## Uniform quantisation across a separatrix

### Premises and conventions

A particle of mass $m$ moves in two dimensions with the separable Hamiltonian
$$H=\frac{p_x^2}{2m}+V(x)+\frac{p_y^2}{2m}+\frac{m\Omega^2y^2}{2}.$$
The $y$ motion contributes $\hbar\Omega(n_y+\tfrac12)$, with $n_y=0,1,2,\dots$. The energy left for the $x$ motion is called $E$.

The potential $V$ is confining and three times continuously differentiable. It has two wells, L at $x<0$ and R at $x>0$, separated by a maximum at $x=0$ with
$$V(0)=E_s,\qquad V''(0)=-m\omega^2,\qquad \omega>0 .$$
The curve $H_x=E_s$ in the $(x,p_x)$ plane is then a figure eight whose crossing point is a saddle with exponent $\omega$. Each side has one simple outer turning point. Define
$$\varepsilon=\frac{E-E_s}{\hbar\omega},\qquad \theta_{j}=\frac1\hbar\int_{j}\sqrt{2m(E-V)}\,dx,\qquad j=\mathrm L,\mathrm R .$$
Each $\theta_j$ is a one-way integral over the classically allowed part of its side. For $E<E_s$ it starts at the inner turning point, and for $E>E_s$ at $x=0$. The derivation takes $\hbar\to0$ at bounded $\varepsilon$ and keeps the leading order. The argument of $\Gamma$ is the continuous branch that vanishes on the positive real axis.

### Step 1: solutions at the saddle

With $z=x\sqrt{2m\omega/\hbar}$ the Schrödinger equation near the saddle becomes
$$u''+\left(\frac{z^2}{4}+\varepsilon\right)u=0 .$$
The cubic remainder of $V$, divided by $\hbar\omega$, is $O(\hbar^{1/2}|z|^3)$. It changes phases by $O(\hbar^{1/2}|z|^3)$, which vanishes for $|z|\ll\hbar^{-1/6}$.

Put $u=e^{-iz^2/4}f$ and $t=iz^2/2$. The equation turns into Kummer's equation
$$t f_{tt}+(\tfrac12-t)f_t-(\tfrac14+\tfrac{i\varepsilon}{2})f=0 .$$
With $M$ denoting Kummer's function, an even and an odd solution are
$$u_e=e^{-iz^2/4}M\!\left(\tfrac14+\tfrac{i\varepsilon}2,\tfrac12,\tfrac{iz^2}2\right),\qquad
u_o=z\,e^{-iz^2/4}M\!\left(\tfrac34+\tfrac{i\varepsilon}2,\tfrac32,\tfrac{iz^2}2\right).$$
Both are real, because $M(a,b,t)=e^tM(b-a,b,-t)$ and here $b-a=a^*$.

For $q\to+\infty$,
$$M(a,b,iq)\simeq\Gamma(b)\left[\frac{e^{iq}(iq)^{a-b}}{\Gamma(a)}+\frac{(-iq)^{-a}}{\Gamma(b-a)}\right].$$
Set $q=z^2/2$ and $X=z^2/4+(\varepsilon/2)\ln(z^2/2)$. The two terms are complex conjugates after multiplication by $e^{-iq/2}$, so for $z\to+\infty$
$$u_e\simeq\frac{2\sqrt\pi\,e^{-\pi\varepsilon/4}}{|\Gamma(\frac14+\frac{i\varepsilon}2)|}\,q^{-1/4}\cos(X-\chi_e),\qquad
u_o\simeq\frac{\sqrt{2\pi}\,e^{-\pi\varepsilon/4}}{|\Gamma(\frac34+\frac{i\varepsilon}2)|}\,q^{-1/4}\cos(X-\chi_o),$$
$$\chi_e=\frac{\pi}{8}+\arg\Gamma\!\left(\tfrac14+\tfrac{i\varepsilon}2\right),\qquad
\chi_o=\frac{3\pi}{8}+\arg\Gamma\!\left(\tfrac34+\tfrac{i\varepsilon}2\right).$$

The duplication formula for $\Gamma$ gives the sum of these phases:
$$\chi_e+\chi_o=\frac\pi2+\arg\Gamma(\tfrac12+i\varepsilon)-\varepsilon\ln2 .$$
The reflection formula gives their difference, $\chi_o-\chi_e=\pi/4+\arctan\tanh(\pi\varepsilon/2)$. This angle lies between $0$ and $\pi/2$, and twice it has cosine $-\tanh\pi\varepsilon$. Hence
$$\cos(\chi_o-\chi_e)=\sqrt{\frac{1-\tanh\pi\varepsilon}{2}}=\frac1{\sqrt{1+e^{2\pi\varepsilon}}} .$$

### Step 2: semiclassical phase in the overlap

In the region $1\ll|z|\ll\hbar^{-1/6}$ both the large-$|z|$ forms and the parabolic approximation hold. The semiclassical phase accumulated outward from the inner limit of $\theta_j$ is there
$$\sigma=\int\sqrt{\frac{z'^2}{4}+\varepsilon}\;dz'\simeq\frac{z^2}{4}+\varepsilon\ln|z|+\frac\varepsilon2-\frac\varepsilon2\ln|\varepsilon| .$$
The integral runs from $0$ to $|z|$ for $\varepsilon>0$ and from $2\sqrt{|\varepsilon|}$ to $|z|$ for $\varepsilon<0$. Elementary integration gives the same expression in both cases. Therefore
$$X=\sigma-\frac\varepsilon2+\frac\varepsilon2\ln|\varepsilon|-\frac\varepsilon2\ln2 .$$

The wave must decay beyond the outer turning point. The Airy connection formula then fixes its form inside as $p^{-1/2}\cos(\theta_j-\sigma-\pi/4)$, where $p=\sqrt{2m(E-V)}$. In terms of $X$ this is proportional to $|z|^{-1/2}\cos(X-\rho_j)$ with
$$\rho_j=\theta_j-\frac\pi4-\frac\varepsilon2+\frac\varepsilon2\ln|\varepsilon|-\frac\varepsilon2\ln2 .$$

### Step 3: matching

Let $A$ and $B$ be the amplitudes of the even and odd solutions, each normalised to a unit cosine. Since $u_o$ changes sign with $z$, the wave is
$$A\cos(X-\chi_e)\pm B\cos(X-\chi_o),$$
with the upper sign on side R and the lower on side L. Proportionality to $\cos(X-\rho_j)$ requires a zero at $X=\rho_j+\pi/2$:
$$A\sin(\rho_R-\chi_e)+B\sin(\rho_R-\chi_o)=0,\qquad
A\sin(\rho_L-\chi_e)-B\sin(\rho_L-\chi_o)=0 .$$
A nonzero pair $(A,B)$ exists if the determinant vanishes. Expanding the products of sines gives
$$\cos(\rho_L+\rho_R-\chi_e-\chi_o)=\cos(\rho_L-\rho_R)\cos(\chi_o-\chi_e).$$
The terms in $\ln2$ cancel on the left, whose argument is $\theta_L+\theta_R-\pi-\phi$. The quantisation condition is therefore
$$\boxed{\;\cos(\theta_L+\theta_R-\phi)=-\frac{\cos(\theta_L-\theta_R)}{\sqrt{1+e^{2\pi\varepsilon}}},\qquad
\phi=\arg\Gamma(\tfrac12+i\varepsilon)-\varepsilon\ln|\varepsilon|+\varepsilon\;}$$
with $\phi=0$ at $\varepsilon=0$ by continuity.

Stirling's formula gives $\phi=O(1/\varepsilon)$ for large $|\varepsilon|$. Well below the saddle the condition thus tends to $\cos\theta_L\cos\theta_R=0$, the Bohr–Sommerfeld rule for each well. Well above, it tends to $\cos(\theta_L+\theta_R)=0$, the rule for the joint orbit. The condition connects these two rules.

### Step 4: level spacing at the separatrix

Write $\Theta=\theta_L+\theta_R-\phi$. The condition is equivalent to
$$\Theta=(2n+1)\pi\mp\alpha,\qquad \alpha=\arccos\frac{\cos(\theta_L-\theta_R)}{\sqrt{1+e^{2\pi\varepsilon}}},\qquad 0<\alpha<\pi .$$
For large positive $\varepsilon$, $\alpha\to\pi/2$ and $\Theta\to(N+\frac12)\pi$. The upper sign belongs to $N=2n$ and the lower to $N=2n+1$.

The derivative $d\theta_j/d\varepsilon$ is $\omega$ times the one-way travel time on side $j$. Split this time at a point $x$ in the overlap. The inner part contributes $d\sigma/d\varepsilon=\ln|z|-\frac12\ln|\varepsilon|$. The outer part contributes $\omega\tau_j(x)$, where $\tau_j(x)$ is the time from $x$ to the outer turning point at $E=E_s$. Hence
$$\frac{d\theta_j}{d\varepsilon}\simeq\frac12\ln\frac{C_j}{\hbar\omega|\varepsilon|},\qquad C_j=\lim_{x\to0}2m\omega^2x^2e^{2\omega\tau_j(x)} .$$
With $C=\sqrt{C_LC_R}$ and the digamma function $\psi$, $d\phi/d\varepsilon=\mathrm{Re}\,\psi(\frac12+i\varepsilon)-\ln|\varepsilon|$, so
$$\frac{d\Theta}{d\varepsilon}\simeq\ln\frac{C}{\hbar\omega}-\mathrm{Re}\,\psi(\tfrac12+i\varepsilon).$$
The singular term $\ln|\varepsilon|$ has cancelled. As $\hbar\to0$ the first term grows without bound, while $\psi$ and $d(\theta_L-\theta_R)/d\varepsilon$ stay bounded. Successive gaps therefore alternate between
$$\frac{2\alpha\,\hbar\omega}{\ln(C/\hbar\omega)}\qquad\text{and}\qquad\frac{2(\pi-\alpha)\,\hbar\omega}{\ln(C/\hbar\omega)}$$
at leading order, and they shrink as $\hbar\omega/|\ln\hbar|$. Their mean, with the digamma term at $\varepsilon=0$ retained, is
$$D=\frac{\pi\hbar\omega}{\ln(C/\hbar\omega)+\gamma_E+2\ln2},$$
where $\gamma_E$ is Euler's constant and $\psi(\frac12)=-\gamma_E-2\ln2$.

The two alternating gaps approach each other as the energy rises through the saddle. They are plotted against $\varepsilon$ at leading order, divided by their mean $\pi\hbar\omega/\ln(C/\hbar\omega)$, with $\theta_L-\theta_R$ held at $0$ or $\pi/3$. Below the saddle, one gap nearly closes for phase difference $0$, whereas both stay open for $\pi/3$.

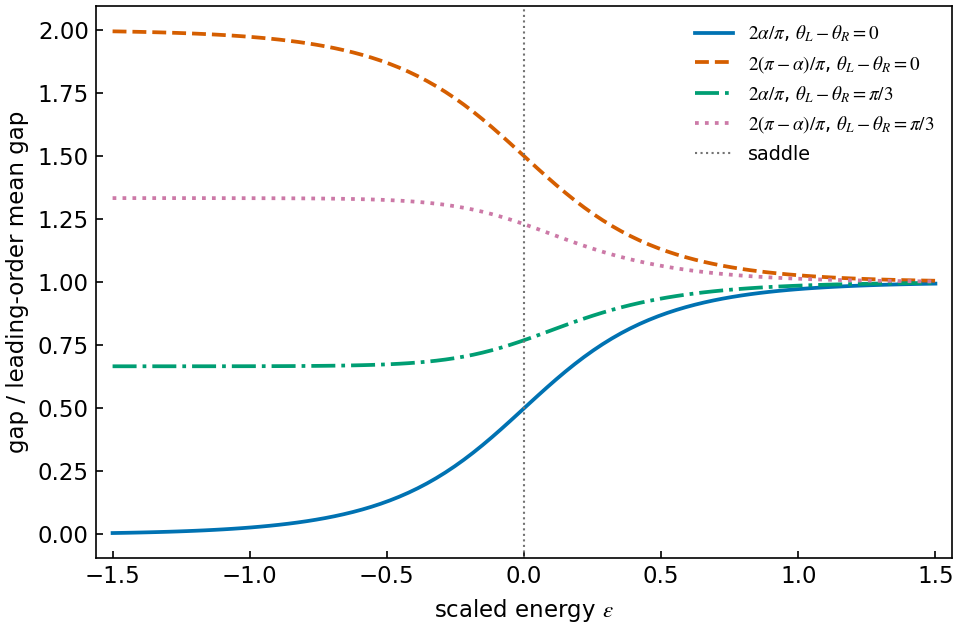

### Numerical illustration: a double well in a semiconductor channel

Consider a model electron in a two-dimensional channel with a double well along $x$ and harmonic confinement along $y$. Let $s=x/a$ and
$$V=E_s+V_0v(s),\qquad v(s)=-2s^2+\kappa s^3+s^4 .$$
The assumed parameters are an effective mass of 0.2 free-electron masses, $a=$ 50 nm, $V_0=$ 20 meV and $\kappa=$ 0.04. With $\eta=\hbar/(a\sqrt{mV_0})$,
$$\hbar\omega=2\eta V_0,\qquad \theta_j=\frac1\eta\int_j\sqrt{2[2\eta\varepsilon-v(s)]}\,ds .$$
This gives $\eta=$ 0.0873 and $\hbar\omega=$ 3.49 meV.

On side R, with outer turning point $s_+$ at $E=E_s$, the separatrix time follows from
$$\int_s^{s_+}\frac{ds'}{s'\sqrt{4-2\kappa s'-2s'^2}}\;\to\;\frac12\ln\frac{8}{s\sqrt{8+\kappa^2}}\qquad(s\to0),$$
a primitive of the integrand being $-\frac12\ln[(4-\kappa s'+2\sqrt{4-2\kappa s'-2s'^2})/s']$. Side L has $\kappa\to-\kappa$ and the same limit. Since $\omega\tau_j$ is twice this integral, $C=8^3V_0/(8+\kappa^2)$, and $D=$ 1.39 meV.

The reference is a matrix diagonalisation of the same $x$ Hamiltonian in units of $V_0$, on 97 points $s_i$ with spacing $\delta=$ 0.05, centred on $s=0$:
$$H_{ii}=\frac{\eta^2\pi^2}{6\delta^2}+v(s_i),\qquad H_{ik}=\frac{\eta^2(-1)^{i-k}}{\delta^2(i-k)^2}\quad(i\ne k).$$
The roots of $\Theta=(2n+1)\pi\mp\alpha$ for $n=4$ and $n=5$ are compared with its eigenvalues, counted from $N=0$. The difference $\Theta-(2n+1)\pi\pm\alpha$ is negative at 0.03 $D$ below the eigenvalue and positive at 0.03 $D$ above it, so a root lies between. Linear interpolation between these two energies gives its tabulated value.

| $N$ | $\varepsilon$ from the condition | $E-E_s$ from the condition (meV) | $E-E_s$ from the matrix (meV) |
|---|---|---|---|
| 8 | −0.443 | -1.549 | -1.555 |
| 9 | −0.151 | -0.529 | -0.536 |
| 10 | 0.342 | 1.193 | 1.186 |
| 11 | 0.785 | 2.741 | 2.735 |

The total energy of each state is obtained by adding $E_s+\hbar\Omega(n_y+\frac12)$ to the tabulated value. Two of the four levels lie below the saddle and two above it. For all four, the condition and the matrix differ by less than 0.03 $D$.